Closing a sinusoidal gap between thick wafers: which changes help, and by how much

Question

A silicon wafer faces a model III–V wafer that stands in for indium phosphide. The gap between them is wavy, with wavelength L = 5 µm and amplitude h = 3 nm. Complete contact has a lower energy than the open gap, as I show below. I then change one condition at a time: the wavelength at fixed amplitude, the wavelength at fixed slope, the work of adhesion, the partner wafer, and the position of a second wave on the partner. Does each change help or hinder closure, and by what factor?

Conventions and premises

The open gap is h(1 − cos kx) with k = 2π/L. So h is half the peak-to-valley height, and the crests just touch at x = 0. W is the energy per area released when flat, unstrained surfaces join. I assume W = 100 mJ/m². Adhesion is short-ranged, so the open state gets no share of W. No external load acts, and the interface carries no shear traction.

Both wafers are much thicker than L and respond linearly. The greatest slope of the gap is kh = 0.00377, and I apply the boundary conditions on the mean plane.

The silicon surface is (001), and the wave runs along [100]. The stiffnesses are compiled values (Oses 2018): C11 = 165.64 GPa, C12 = 63.94 GPa, C44 = 79.51 GPa. The partner is elastically isotropic with an assumed plane-strain modulus E₂ = E/(1 − ν²) = 80 GPa. All thresholds and energies below therefore belong to this model pair.

Step 1: how far silicon yields to a wavy pressure

I press on the silicon with p cos kx and let z point into the solid. There is no strain along the crest lines, so inverting the stiffness relations gives

ε_xx = b σ_xx + b′ σ_zz, ε_zz = b′ σ_xx + b σ_zz,
b = C11/(C11² − C12²), b′ = −C12/(C11² − C12²).

The shear strain is γ_xz = σ_xz/C44. Equilibrium is satisfied by

σ_xx = F″ cos kx, σ_zz = −k²F cos kx, σ_xz = kF′ sin kx,

where F depends on z and primes on F mean d/dz. I write F = (p/k²) f(ζ) with ζ = kz. Compatibility of the strains then requires

f⁗ − κ f″ + f = 0, κ = (2b′ + 1/C44)/b.

The surface conditions are f(0) = 1 and f′(0) = 0. For silicon κ = 1.00, which lies between −2 and 2, so the decaying solution is

f = e^(−cζ) [cos dζ + (c/d) sin dζ], c = ½√(κ + 2), d = √(1 − c²).

The envelope of the stress decays over 1/(ck) = 0.919 µm. This is the length that the wafer thickness has to exceed by a wide margin.

The displacement into the solid at the surface is minus the integral of ε_zz over depth. The f″ part drops out because f′(0) = 0. The rest gives (bp/k) ∫f dζ = 2bcp/k as the amplitude. I write it as 2p/(kE_S), which defines

E_S = 1/(bc) = 163 GPa.

An isotropic solid has κ = 2, hence c → 1, and b = (1 − ν²)/E. The same formula then gives 2p/(kE₂) for the partner.

Step 2: the energy criterion

To close the gap, the two surface displacements must add up to h cos kx while the wafers approach rigidly by h. The displacement amplitudes add:

h = (2p/k)(1/E_S + 1/E₂) = 2p/(kE*), 1/E* = 1/E_S + 1/E₂.

This gives E* = 53.6 GPa and p = πE*h/L = 101 MPa. The traction is compressive at the former crests and tensile at the former troughs.

The stored energy per area is half the average of pressure times displacement:

U = ½ · ½ · p h = πE*h²/(4L).

For the silicon share, I get the same energy by integrating the strain energy density over depth.

Complete contact lies below the open state when U < W, that is, when

h < h_c = √(4WL/(πE*)).

This compares two states, the fully closed and the fully open one. Above h_c complete contact cannot be the state of lowest energy, since the open state already lies lower. Below h_c it beats the open state; partly closed states are not part of the comparison.

For the starting pair, U = 75.8 mJ/m² and h_c = 3.45 nm. The balance U − W is −24.2 mJ/m², so closure is favoured over the open gap.

For small changes the threshold obeys

δh_c/h_c = ½ (δW/W + δL/L − δE*/E*).

For large changes I use the square root itself.

Change 1: shorter wavelength, same amplitude

Reasoning. The same height now has to be flattened over a shorter distance. The pressure p goes as 1/L at fixed h, and so does the energy. Halving L should double U and lower the threshold by √2. The effect is adverse.

Calculation. With L = 2.5 µm, U = 152 mJ/m² and h_c = 2.44 nm. The amplitude of 3 nm is now above the threshold, and the open state has the lower energy.

Change 2: longer wavelength, same slope

Reasoning. After change 1 it is tempting to say that long waves are easy to close. That holds at fixed amplitude. If I stretch the profile in both directions, h = sL with s fixed, and the energy becomes

U = πE*s²L/4.

It now rises with L. The pressure stays the same, but the surfaces have to move further under it. Doubling L should double U, so the sign of the wavelength effect has reversed. The threshold does grow, but as √L, while the amplitude grows as L.

Calculation. With L = 10 µm the amplitude is 6 nm and the threshold is 4.87 nm. The energy is U = 152 mJ/m², the same as in change 1. Again the open state lies lower. A statement about wavelength therefore needs its companion: what was held fixed, the height or the slope?

Changes 1 and 2 are compared in the plot of U against L, once with h fixed at 3 nm and once with the starting slope kh = 0.00377 fixed, both for E* = 53.6 GPa and W = 100 mJ/m². The curves cross at the starting wavelength and run in opposite directions. At fixed amplitude, complete contact has the lower energy only for L above 3.79 µm; at fixed slope, only for L below 6.59 µm.

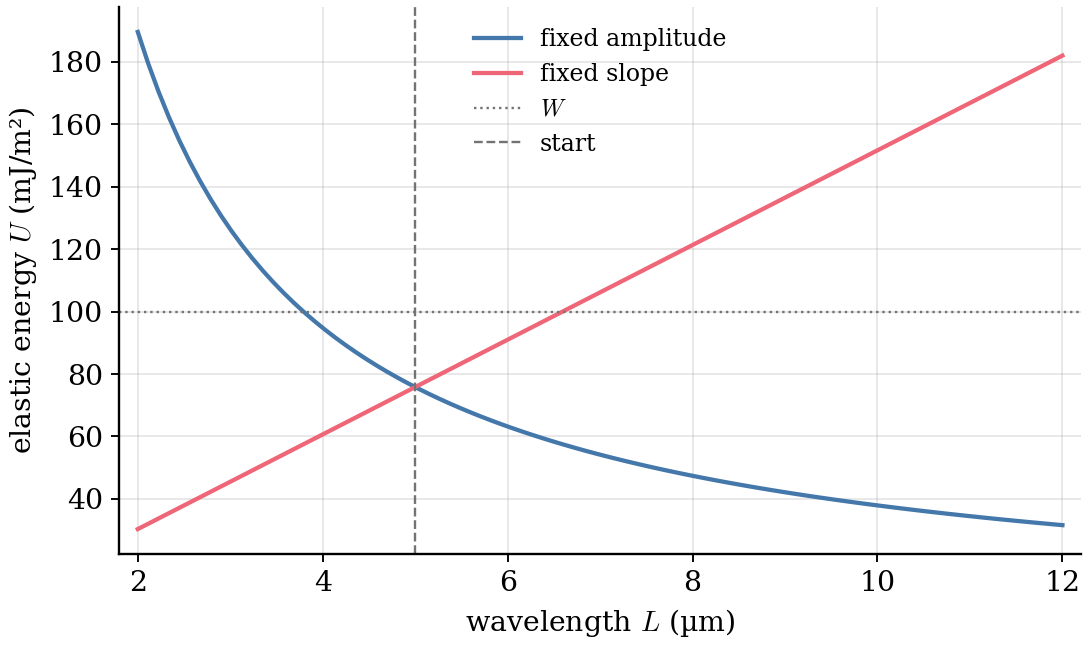

Change 3: weaker adhesion

Reasoning. W does not enter the elastic energy, so U stays where it was. The energy available to pay for it shrinks in proportion to W, and the threshold shrinks as √W. Halving W should lower h_c by √2, the same factor as halving L at fixed amplitude, because h_c contains the two through their product WL.

Calculation. With an assumed W = 50 mJ/m², h_c = 2.44 nm. The elastic cost is still 75.8 mJ/m², which now exceeds the gain. Closure is no longer favoured.

Change 4: a second silicon wafer as partner

I keep W and the gap profile, and align [100] of both wafers with the wave.

Reasoning. Silicon is stiffer than the assumed partner by the factor r = E_S/E₂ = 2.03. The exchange must raise E*, raise U and lower h_c. But E* cannot rise by the full factor r, because the first wafer keeps its compliance. With two equal wafers E* = E_S/2, and dividing by the old value gives

E*(new)/E*(old) = (1 + r)/2.

For r > 1 this lies between 1 and r.

Calculation. The factor is 1.52, so E* = 81.4 GPa. The energy rises to 115 mJ/m² and the threshold falls to 2.80 nm. The open state now has the lower energy.

The same reasoning shows how much my assumed E₂ matters. From the sum of compliances, the relative change of E* is E*/E₂ times the relative change of E₂. To first order, raising E₂ by 1 % lowers the threshold by 0.335 %. The factor E*/E₂ is also the partner's share of the displacement, and hence of the stored energy: 67.0 % in the starting pair.

Change 5: a wave on the partner as well

The original gap wave now belongs to the silicon surface, and the partner carries its own wave of the same wavelength and direction, with amplitude g = 1 nm. Let δ be the lateral shift from the position where crest faces crest.

Reasoning. The elastic problem sees the sum of the two profiles. Their sum is again a sinusoid, with amplitude H given by

H² = h² + g² + 2hg cos(2πδ/L).

The threshold h_c does not move, but H takes the place of h. With crest facing crest the amplitudes add, which hinders closure. With crest facing trough they subtract, which helps. The sign of this effect is set by the position.

Calculation. Crest to crest, H = 4 nm and U = 135 mJ/m², so the open state lies lower. Crest to trough, H = 2 nm and U = 33.7 mJ/m², so complete contact lies lower, with more to spare than at the start. The balance changes sign where H = h_c:

δ_c = (L/2π) arccos[(h_c² − h² − g²)/(2hg)] = 0.998 µm.

For shifts between δ_c and L − δ_c, complete contact beats the open gap.

Summary of the responses

Start: U/W = 0.758; complete contact lower.
1. L halved, h fixed: U/W = 1.52; open state lower.
2. L doubled, slope fixed: U/W = 1.52; open state lower.
3. W halved: U/W = 1.52; open state lower.
4. Silicon as partner: U/W = 1.15; open state lower.
5a. Second wave, crest to crest: U/W = 1.35; open state lower.
5b. Second wave, crest to trough: U/W = 0.337; complete contact lower.

The ratio U/W = (h/h_c)² carries the whole answer. For each change I ask what happens to the gap amplitude squared, to E*, to L and to W, and multiply the factors.